Charge in a crystal can answer an applied potential wave in three ways: it can be held rigid, it can be bound and only polarise, or it can flow freely. Two of the three are drawn below for a cubic cell with a 1 nm edge. Yellow is the uniform background that neutralises a charged periodic cell; blue is a uniform gas with one electron per cell, calculated in linear response within the local density approximation. The host's own permittivity is already included. From the left edge of panel (c), name the type of each curve. Which type is missing, and where would its curve meet that edge?

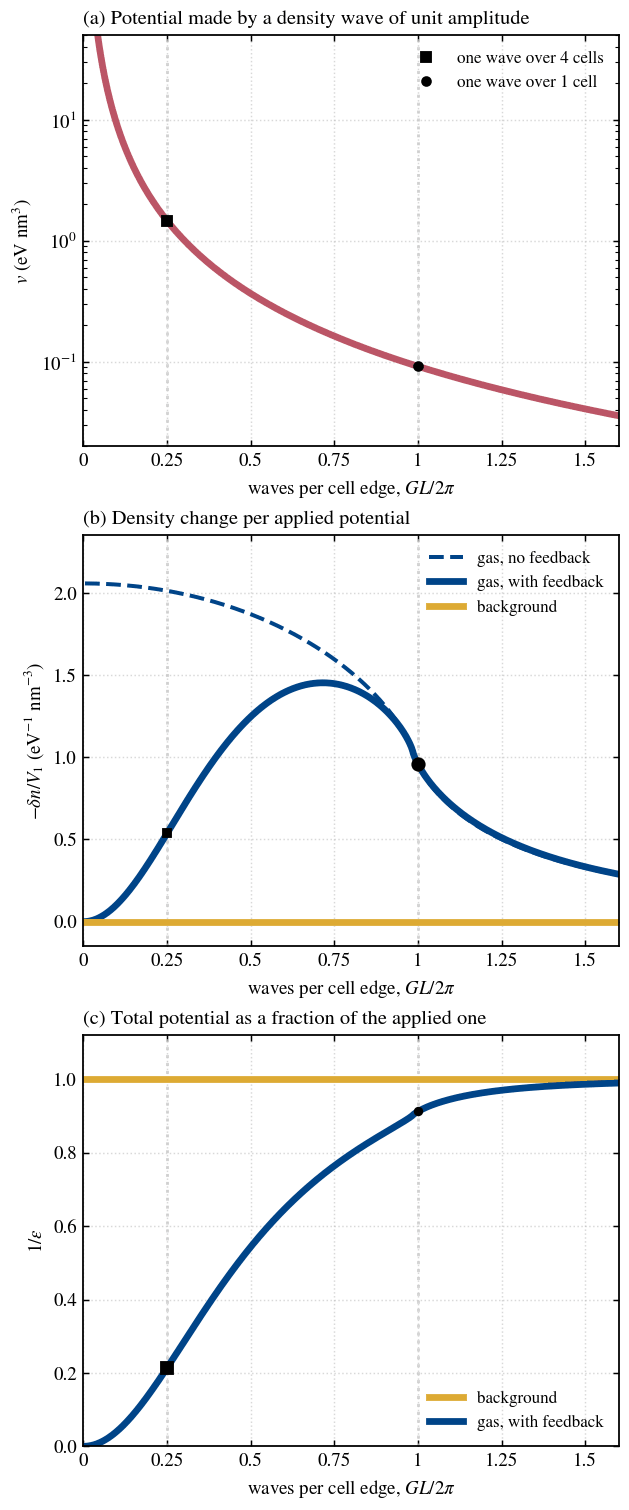

**Line of reasoning**

**Panel (a) adds the leverage of long waves.** From circle to square the wave becomes four times longer, and the potential per unit of density grows sixteenfold, as $1/G^2$, where $G$ is the wavenumber.

**Panel (b) adds the response.** Follow the dashed curve to the left: it levels off at a finite height. However long the wave, this charge still rearranges. Feedback from the moved charge, mainly electrostatic at long waves, then pulls the solid curve down to zero.

**Panel (c) combines the two.** The potential removed is the value in (a) times the solid curve in (b). At the square this is about $1.5\times0.54\approx0.8$, so about 0.2 of the applied wave survives. Now compare the circle: it stands higher than the square in (b), yet much more of its wave survives. Towards the left edge, a vanishing density change cancels the whole wave, because each bit of displaced charge counts for so much.

**Answer.** Blue flows freely, as in a metal. Yellow is rigid: nothing moves, so nothing is screened. Bound charge is missing. Its response without feedback would fall as $G^2$, just offsetting the $1/G^2$ of panel (a), so its curve would meet the left edge of (c) at a height between those of the two drawn.